# Scale symmetry, the contact virial theorem and the breathing mode

## The field and its Hamiltonian

Consider fermions of mass $m$ in three dimensions, with two internal states $\sigma=\uparrow,\downarrow$. The field operators obey

$$
\{\hat\psi_\sigma(\mathbf r),\hat\psi^\dagger_{\sigma'}(\mathbf r')\}=\delta_{\sigma\sigma'}\,\delta(\mathbf r-\mathbf r'),\qquad \{\hat\psi_\sigma(\mathbf r),\hat\psi_{\sigma'}(\mathbf r')\}=0, \tag{1}
$$

and the densities are $\hat n_\sigma=\hat\psi^\dagger_\sigma\hat\psi_\sigma$ and $\hat n=\hat n_\uparrow+\hat n_\downarrow$. Unlike particles interact through a local central potential $V(s)$, where $s=|\mathbf r_1-\mathbf r_2|$; like particles do not interact. In an isotropic harmonic trap of angular frequency $\omega_0$ the Hamiltonian is

$$
\hat H=\hat H_0+\omega_0^2\hat Q,\qquad \hat H_0=\hat T+\hat W,
$$

with

$$
\hat T=-\frac{\hbar^2}{2m}\sum_\sigma\int d^3r\,\hat\psi_\sigma^\dagger\nabla^2\hat\psi_\sigma,\qquad \hat Q=\frac m2\int d^3r\,r^2\,\hat n(\mathbf r),
$$

$$
\hat W=\int d^3r_1\,d^3r_2\,V(s)\,\hat n_\uparrow(\mathbf r_1)\,\hat n_\downarrow(\mathbf r_2).
$$

We write $E=\langle\hat H\rangle$ for the total energy, trap included, and $E_{\rm trap}=\omega_0^2\langle\hat Q\rangle$. The particle number $N$ is fixed. Trapped states are assumed to have finite $E$ and $\langle\hat Q\rangle$, and to decay fast enough at large distance that surface terms vanish.

## The dilation and its commutators

Let $\hat A=\sum_\sigma\int d^3r\,\hat\psi^\dagger_\sigma A\hat\psi_\sigma$ be the second-quantised form of a one-particle operator $A$. Equation (1) gives $[\hat A,\hat\psi_\sigma]=-A\hat\psi_\sigma$. Applying this rule and its adjoint to the two fields in a second operator $\hat B$ shows that $[\hat A,\hat B]$ is the second-quantised form of $[A,B]$.

With $\mathbf p=-i\hbar\nabla$, define the dilation operator as the second-quantised form of $\tfrac12(\mathbf r\cdot\mathbf p+\mathbf p\cdot\mathbf r)$:

$$
\hat D=-i\hbar\sum_\sigma\int d^3r\,\hat\psi^\dagger_\sigma\left(\mathbf r\cdot\nabla+\tfrac32\right)\hat\psi_\sigma .
$$

Then $[\hat D,\hat\psi_\sigma]=i\hbar(\mathbf r\cdot\nabla+\tfrac32)\hat\psi_\sigma$, and the same relation holds for $\hat\psi_\sigma^\dagger$. Integrating it over a real parameter $\theta$ gives a change of scale,

$$
e^{i\theta\hat D/\hbar}\,\hat\psi_\sigma(\mathbf r)\,e^{-i\theta\hat D/\hbar}=e^{-3\theta/2}\,\hat\psi_\sigma(e^{-\theta}\mathbf r).
$$

The canonical commutator of $\mathbf r$ and $\mathbf p$ yields

$$
[\mathbf r\cdot\mathbf p,r^2]=-2i\hbar r^2,\qquad [\mathbf r\cdot\mathbf p,p^2]=2i\hbar p^2,\qquad [r^2,p^2]=2i\hbar(\mathbf r\cdot\mathbf p+\mathbf p\cdot\mathbf r).
$$

Hence $[\hat D,\hat Q]=-2i\hbar\hat Q$, $[\hat D,\hat T]=2i\hbar\hat T$ and $[\hat Q,\hat T]=i\hbar\hat D$. Densities commute with one another, so $[\hat Q,\hat W]=0$.

For the remaining commutator, the product rule gives $[\hat D,\hat n_\sigma]=i\hbar\nabla\cdot(\mathbf r\,\hat n_\sigma)$. Insert this in $\hat W$ and integrate by parts. Since $(\mathbf r_1\cdot\nabla_1+\mathbf r_2\cdot\nabla_2)V=sV'(s)$,

$$
[\hat D,\hat W]=-i\hbar\int d^3r_1\,d^3r_2\,sV'(s)\,\hat n_\uparrow(\mathbf r_1)\hat n_\downarrow(\mathbf r_2)=i\hbar\,(2\hat W-\hat S),
$$

where we have defined

$$
\hat S=\int d^3r_1\,d^3r_2\,\bigl[2{V}(s)+sV'(s)\bigr]\,\hat n_\uparrow(\mathbf r_1)\hat n_\downarrow(\mathbf r_2). \tag{2}
$$

Collecting the terms, we have

$$
[\hat Q,\hat H_0]=i\hbar\hat D,\qquad [\hat D,\hat Q]=-2i\hbar\hat Q,\qquad [\hat D,\hat H_0]=i\hbar\,(2\hat H_0-\hat S). \tag{3}
$$

The Heisenberg equation $d\hat A/dt=(i/\hbar)[\hat H,\hat A]$ now gives $d\hat Q/dt=\hat D$ and $d\hat D/dt=2\hat H_0-2\omega_0^2\hat Q-\hat S$. Eliminating $\hat D$ and using $\hat H_0=\hat H-\omega_0^2\hat Q$,

$$
\frac{d^2\hat Q}{dt^2}+4\omega_0^2\,\hat Q=2\hat H-\hat S. \tag{4}
$$

## Scale invariance and the SO(2,1) algebra

Call the interaction scale invariant if $\hat S=0$. By (3), a dilation then multiplies $\hat H_0$ by $e^{-2\theta}$. By (2), this is the case for $V=\lambda/s^2$ with $\lambda\ge0$, which includes the ideal gas.

For $\hat S=0$ the commutators (3) close on three operators. Form the dimensionless combinations

$$
\hat K_0=\frac{\hat H}{2\hbar\omega_0},\qquad \hat K_1=\frac{\hat H_0-\omega_0^2\hat Q}{2\hbar\omega_0},\qquad \hat K_2=\frac{\hat D}{2\hbar}.
$$

Substitution in (3) gives

$$
[\hat K_1,\hat K_2]=-i\hat K_0,\qquad [\hat K_2,\hat K_0]=i\hat K_1,\qquad [\hat K_0,\hat K_1]=i\hat K_2. \tag{5}
$$

These are the commutation relations of the Lie algebra of SO(2,1). For $\hat K_\pm=\hat K_1\pm i\hat K_2$ they become

$$
[\hat H,\hat K_\pm]=\pm2\hbar\omega_0\hat K_\pm,\qquad [\hat K_+,\hat K_-]=-2\hat K_0. \tag{6}
$$

Thus $\hat K_\pm$ either annihilates an eigenstate of $\hat H$ or shifts its energy by $\pm2\hbar\omega_0$.

In a normalised eigenstate $|\Psi\rangle$ the expectation value of $\hat Q$ is constant, so (4) gives $E=2E_{\rm trap}>0$. Repeated lowering must therefore end on a state annihilated by $\hat K_-$, of some energy $E_*$. Raising does not end, because (6) implies

$$
\|\hat K_+\Psi\|^2=\|\hat K_-\Psi\|^2+\frac{E}{\hbar\omega_0}>0 .
$$

The spectrum consequently consists of infinite ladders $E_*+2j\hbar\omega_0$ with $j=0,1,2,\dots$

The breathing mode is the oscillation of the mean square radius, which is proportional to $\langle\hat Q\rangle$. Since $\hat Q=(\hbar/\omega_0)[\hat K_0-\tfrac12(\hat K_++\hat K_-)]$, this operator connects a level to itself and to its two neighbours on a ladder. Correspondingly, with $\hat S=0$ and $E$ conserved, (4) has the solution

$$
\langle\hat Q\rangle(t)=\frac{E}{2\omega_0^2}+B\cos(2\omega_0t+\varphi), \tag{7}
$$

where $B$ and $\varphi$ are fixed by the initial values of $\langle\hat Q\rangle$ and $\langle\hat D\rangle$. The derivation holds for any initial state, pure or mixed. A scale-invariant gas therefore breathes without damping at $2\omega_0$, whatever the amplitude and the particle number.

## The zero-range limit and the contact

Now take a potential of range $b$,

$$
V(s)=\frac{\hbar^2}{mb^2}\,v\!\left(\frac sb,\frac ba\right),
$$

where $v$ is smooth in both arguments, vanishes for $s\ge b$, and is tuned so that the scattering length is $a$. The reduced mass of a pair is $m/2$. The zero-energy $s$-wave function is $u(s)/s$, where

$$
u''=\frac{m}{\hbar^2}Vu,\qquad u(0)=0,\qquad u(s)=1-\frac sa\quad(s\ge b). \tag{8}
$$

The last condition fixes the normalisation of $u$ and the sign convention for $a$. We take $b\to0$ at fixed $a$, and assume that this limit commutes with derivatives with respect to $a$, $\omega_0$ and the volume.

We restrict the theory to low-energy states, defined by the premise that a close pair is in the zero-energy scattering state. Specifically, let $\rho(\mathbf R,s)$ be the average of $\langle\hat n_\uparrow(\mathbf R+\mathbf s/2)\,\hat n_\downarrow(\mathbf R-\mathbf s/2)\rangle$ over the directions of $\mathbf s$. For these states and their superpositions we require

$$
\rho(\mathbf R,s)=\frac{C(\mathbf R)\,u(s)^2+\delta(\mathbf R,s)}{16\pi^2s^2}\qquad(s\le b), \tag{9}
$$

where $C$ has a finite limit as $b\to0$, and $\int d^3R\,|\delta|$ vanishes faster than $b$, uniformly in $s$. Equation (9) defines the **contact density** $C$, which is non-negative because $\rho$ is. Its volume integral is the **contact**

$$
I=\int d^3R\,C(\mathbf R).
$$

Let $X(s)$ vanish beyond $b$ and be at most of order $b^{-2}$. The remainder $\delta$ contributes to the pair average of $X$ a term bounded by a constant times $b^{-2}\cdot b\cdot o(b)$, which tends to zero. In the limit, therefore,

$$
\int d^3r_1\,d^3r_2\,X(s)\,\langle\hat n_\uparrow(\mathbf r_1)\hat n_\downarrow(\mathbf r_2)\rangle=\frac{I}{4\pi}\int_0^b ds\,X u^2. \tag{10}
$$

The integral on the right follows from a Wronskian. Suppose that $w(0)=0$ and $w''=(m/\hbar^2)(Vw+Xu)$. Together with (8) this gives $(uw'-wu')'=(m/\hbar^2)Xu^2$, so that

$$
\int_0^b ds\,Xu^2=\frac{\hbar^2}{m}\,\bigl[uw'-wu'\bigr]_{s=b}. \tag{11}
$$

**First choice: $w=su'$.** Here $w''=2u''+su'''$, and (8) identifies $X=2{V}+sV'$. Outside the range $w=-s/a$, so the bracket in (11) equals $-(1-s/a)/a-s/a^2=-1/a$. Equations (2) and (10) then give

$$
\langle\hat S\rangle=-\frac{\hbar^2I}{4\pi ma}. \tag{12}
$$

**Second choice: $w=\partial u/\partial(1/a)$.** Differentiating (8) at fixed $b$ identifies $X=\partial V/\partial(1/a)$. Outside the range $w=-s$, and the bracket equals $-1$. For an energy eigenstate, the Hellmann–Feynman theorem equates the left side of (10) to $\partial E/\partial(1/a)$. This yields the adiabatic relation

$$
\frac{\partial E}{\partial(1/a)}=-\frac{\hbar^2I}{4\pi m}. \tag{13}
$$

At unitarity, $1/a=0$, equation (12) vanishes in every low-energy state. Applied to superpositions, it shows that all matrix elements of $\hat S$ between such states vanish too.

To use the algebra we also need $\hat D$ and $\hat Q$ to preserve the short-distance form of these states. For $b\to0$ that form is the boundary condition $\Psi=(1/s-1/a)\mathcal A+O(s)$ for each unlike pair, with $\mathcal A$ independent of $\mathbf s$. At $1/a=0$ it contains no length, so a dilation preserves it. Multiplication by $r_1^2+r_2^2=2R^2+s^2/2$ preserves it as well. Hence (5)–(7) hold for the unitary gas.

## The virial theorem and the pressure

Take an eigenstate of $\hat H$, or a mixture of eigenstates such as a thermal state. Then $\langle\hat Q\rangle$ is constant, and (4) reduces to $4E_{\rm trap}=2E-\langle\hat S\rangle$. Inserting (12) gives the **contact virial theorem**

$$
\boxed{E-2E_{\rm trap}=-\frac{\hbar^2I}{8\pi ma}} \tag{14}
$$

For the pressure, remove the trap and place a homogeneous gas in a periodic cube of side $L>2b$, with energy density $e=E/L^3$ and contact $I=CL^3$. In the coordinates $\mathbf x=\mathbf r/L$ the boundary conditions do not depend on $L$. The kinetic energy is then proportional to $L^{-2}$, and the potential is $V(L|\mathbf x_1-\mathbf x_2|)$, on which $L\,\partial/\partial L$ gives $sV'$. By the Hellmann–Feynman theorem and (2),

$$
L\frac{\partial E}{\partial L}=-2\langle\hat T\rangle+\langle\hat S-2\hat W\rangle=-2E+\langle\hat S\rangle .
$$

The pressure is $P=-\partial E/\partial(L^3)$ at fixed $N$ and fixed occupation probabilities of the levels, hence at fixed entropy. Thus $3PL^3=2E-\langle\hat S\rangle$, and (12) gives the **pressure relation**

$$
\boxed{P=\frac23\,e+\frac{\hbar^2C}{12\pi ma}} \tag{15}
$$

At unitarity these results reduce to $E=2E_{\rm trap}$ and $P=\tfrac23e$. For finite negative $a$ and nonzero contact they imply $E>2E_{\rm trap}$ and $P<\tfrac23e$.

## The breathing frequency at finite scattering length

At finite $a$ the term $\hat S$ prevents (4) from closing, and we characterise the breathing motion by a mean frequency. Let $|0\rangle$ be the lowest of the low-energy eigenstates, assumed nondegenerate, and let $\hbar\omega_\nu$ be the excitation energy of the eigenstate $|\nu\rangle$. Define the moments

$$
M_p=\sum_{\nu\ne0}(\hbar\omega_\nu)^p\,|\langle\nu|\hat Q|0\rangle|^2 .
$$

Completeness and (3) give

$$
M_1=\tfrac12\langle[\hat Q,[\hat H,\hat Q]]\rangle=-\tfrac{i\hbar}{2}\langle[\hat Q,\hat D]\rangle=\hbar^2\langle\hat Q\rangle .
$$

A change of $\omega_0^2$ is a perturbation proportional to $\hat Q$. First-order perturbation theory gives $\partial E/\partial\omega_0^2=\langle\hat Q\rangle$, and second order gives $\partial\langle\hat Q\rangle/\partial\omega_0^2=-2M_{-1}$. We define

$$
\omega_B^2=\frac{M_1}{\hbar^2M_{-1}}=-\frac{2\langle\hat Q\rangle}{\partial\langle\hat Q\rangle/\partial\omega_0^2}. \tag{16}
$$

This is an average of $\omega_\nu^2$ with the non-negative weights $|\langle\nu|\hat Q|0\rangle|^2/\omega_\nu$. Therefore $\omega_B$ is an upper bound on the lowest frequency that $\hat Q$ excites, and equals that frequency when one level carries all the weight.

Differentiating (14) with respect to $\omega_0^2$, at fixed $N$ and $a$, gives

$$
\langle\hat Q\rangle+2\omega_0^2\,\frac{\partial\langle\hat Q\rangle}{\partial\omega_0^2}=\frac{\hbar^2}{8\pi ma}\,\frac{\partial I}{\partial\omega_0^2}.
$$

Substitution in (16) yields

$$
\omega_B^2=4\omega_0^2\left[1-\frac{\hbar^2\omega_0}{16\pi ma\,E_{\rm trap}}\,\frac{\partial I}{\partial\omega_0}\right]^{-1}. \tag{17}
$$

At unitarity $\omega_B=2\omega_0$, in agreement with (7). If $a<0$ and the contact grows as the trap is tightened, then $\omega_B<2\omega_0$.

## Illustration: potassium-40 on the BCS side

Model two internal states of $^{40}$K, of mass 39.964 amu, as the zero-range Fermi gas above. The BCS side of a Feshbach resonance is the side with $a<0$. The assumed parameters are $a$ = −25 nm, a trap frequency $\omega_0/2\pi$ = 200 Hz, and $N$ = 2 × 10⁵ atoms shared equally between the two states. We further assume zero temperature, use the local-density approximation, and keep the energy to first order in $a$. The numbers below belong to this model.

To lowest order in $a$, we take unlike particles to be uncorrelated apart from two-body scattering, which multiplies their relative wave function by $1-a/s=-au/s$. Then $\rho=n_\uparrow n_\downarrow a^2u^2/s^2$, and comparison with (9) at $n_\uparrow=n_\downarrow=n/2$ gives

$$
C=4\pi^2a^2n^2 .
$$

Per unit volume, (13) reads $\partial e/\partial a=\hbar^2C/(4\pi ma^2)$. Integrating from the ideal Fermi gas at $a=0$,

$$
e=\frac{3\hbar^2}{10m}(3\pi^2)^{2/3}n^{5/3}+\frac{\pi\hbar^2a}{m}\,n^2 .
$$

The thermodynamic pressure $P=n\,\partial e/\partial n-e$ then satisfies $P-\tfrac23e=\pi\hbar^2an^2/(3m)$, which reproduces (15).

In the trap, the ideal gas with Fermi energy $E_F=\hbar^2k_F^2/(2m)$ has the profile

$$
n(r)=n_0\left(1-\frac{r^2}{R_F^2}\right)^{3/2},\qquad n_0=\frac{k_F^3}{3\pi^2},\qquad R_F^2=\frac{2E_F}{m\omega_0^2}.
$$

The normalisation $N=\pi^2n_0R_F^3/8$ gives $E_F=\hbar\omega_0(3N)^{1/3}$. Integrating $E_F$ over the particle number gives the unperturbed energy $E^{(0)}=\tfrac34NE_F$.

This profile makes the unperturbed energy stationary at fixed $N$, so the first-order correction $E^{(1)}$ is the interaction energy evaluated on it. From $\int_0^1x^2(1-x^2)^3dx=16/315$ we obtain $\int n^2d^3r=512\,n_0N/(315\pi)$, and hence

$$
E^{(1)}=\frac{2^{10}}{945\pi^2}\,k_Fa\,NE_F,\qquad I=\frac{2^{11}}{945\pi}\,(k_Fa)^2Nk_F=\frac{4\pi ma}{\hbar^2}E^{(1)} .
$$

At fixed $N$ and $a$, the energy $E^{(0)}$ is proportional to $\omega_0$, while $E^{(1)}$ and $I$ are proportional to $\omega_0^{3/2}$. With $E=E^{(0)}+E^{(1)}$, the trap energy follows independently of (14) as

$$
E_{\rm trap}=\frac{\omega_0}{2}\frac{\partial E}{\partial\omega_0}=\frac12E^{(0)}+\frac34E^{(1)} .
$$

Thus $E-2E_{\rm trap}=-\tfrac12E^{(1)}$, which equals the right side of (14). Finally, inserting $\omega_0\,\partial I/\partial\omega_0=\tfrac32I$ in (17) and expanding to first order gives

$$
\frac{\omega_B}{2\omega_0}=1+\frac{3E^{(1)}}{8E^{(0)}}=1+\frac{512}{945\pi^2}\,k_Fa .
$$

The assumed parameters give the following values.

| Quantity | Value |
|---|---|
| $E_F/k_B$ | 8.10 × 10⁻⁷ K |
| $k_Fa$ | −0.289 |
| $R_F$ | 0.00146 cm |
| $n_0$ | 5.20 × 10¹³ cm$^{-3}$ |
| Central contact density $4\pi^2a^2n_0^2$ | 6.68 × 10¹⁷ cm$^{-4}$ |
| $I/(Nk_F)$ | 0.0575 |
| $E/(NE_F)$ | 0.7183 |
| $E_{\rm trap}/(NE_F)$ | 0.3512 |
| $-\hbar^2I/(8\pi ma\,NE_F)$ | 0.0159 |

At the trap centre the contact term in (15) lowers the pressure below $\tfrac23e$ by 5.1% of the ideal-gas pressure $\tfrac25n_0E_F$. The mean square radius, proportional to $E_{\rm trap}$, is 6.3% smaller than in the ideal gas. The mean breathing frequency is $\omega_B/2\pi$ = 393.7 Hz, which lies 1.6% below the scale-invariant value of 400 Hz.

Expanding (17) to first order gave a shift of $\omega_B$ proportional to $k_Fa$, which in a given trap scales as $aN^{1/6}$. The figure shows the resulting $\omega_B/2\pi$ against $N$ for $^{40}$K at $\omega_0/2\pi$ = 200 Hz, with $a$ = −5, −15 and −25 nm. A scale-invariant gas breathes at $2\omega_0$ for every particle number, whereas the weakly attractive gas falls further below this value as $N$ or $|a|$ grows.

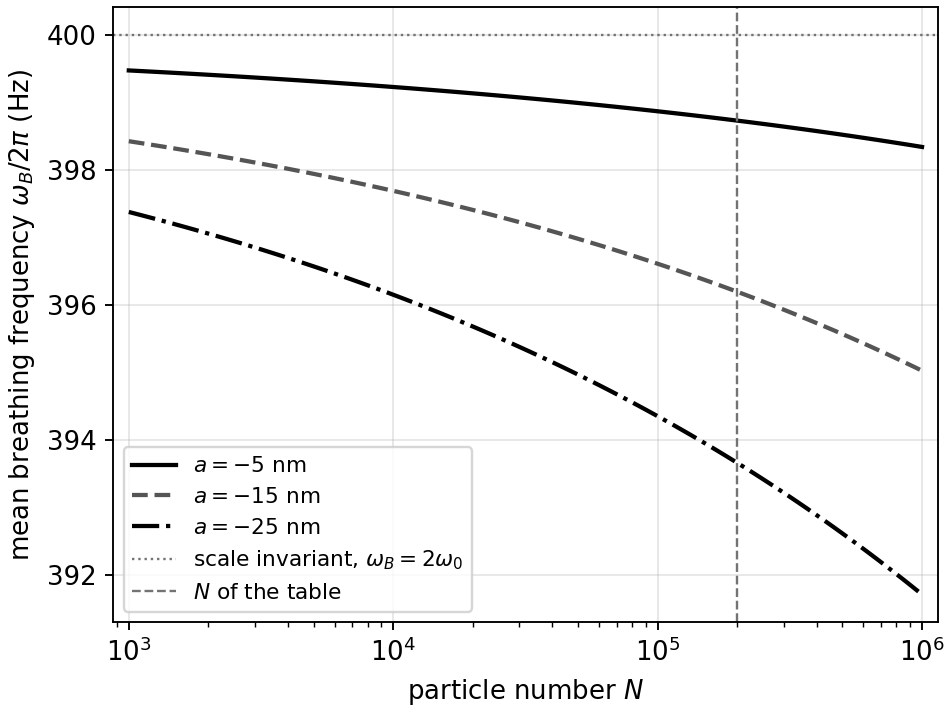

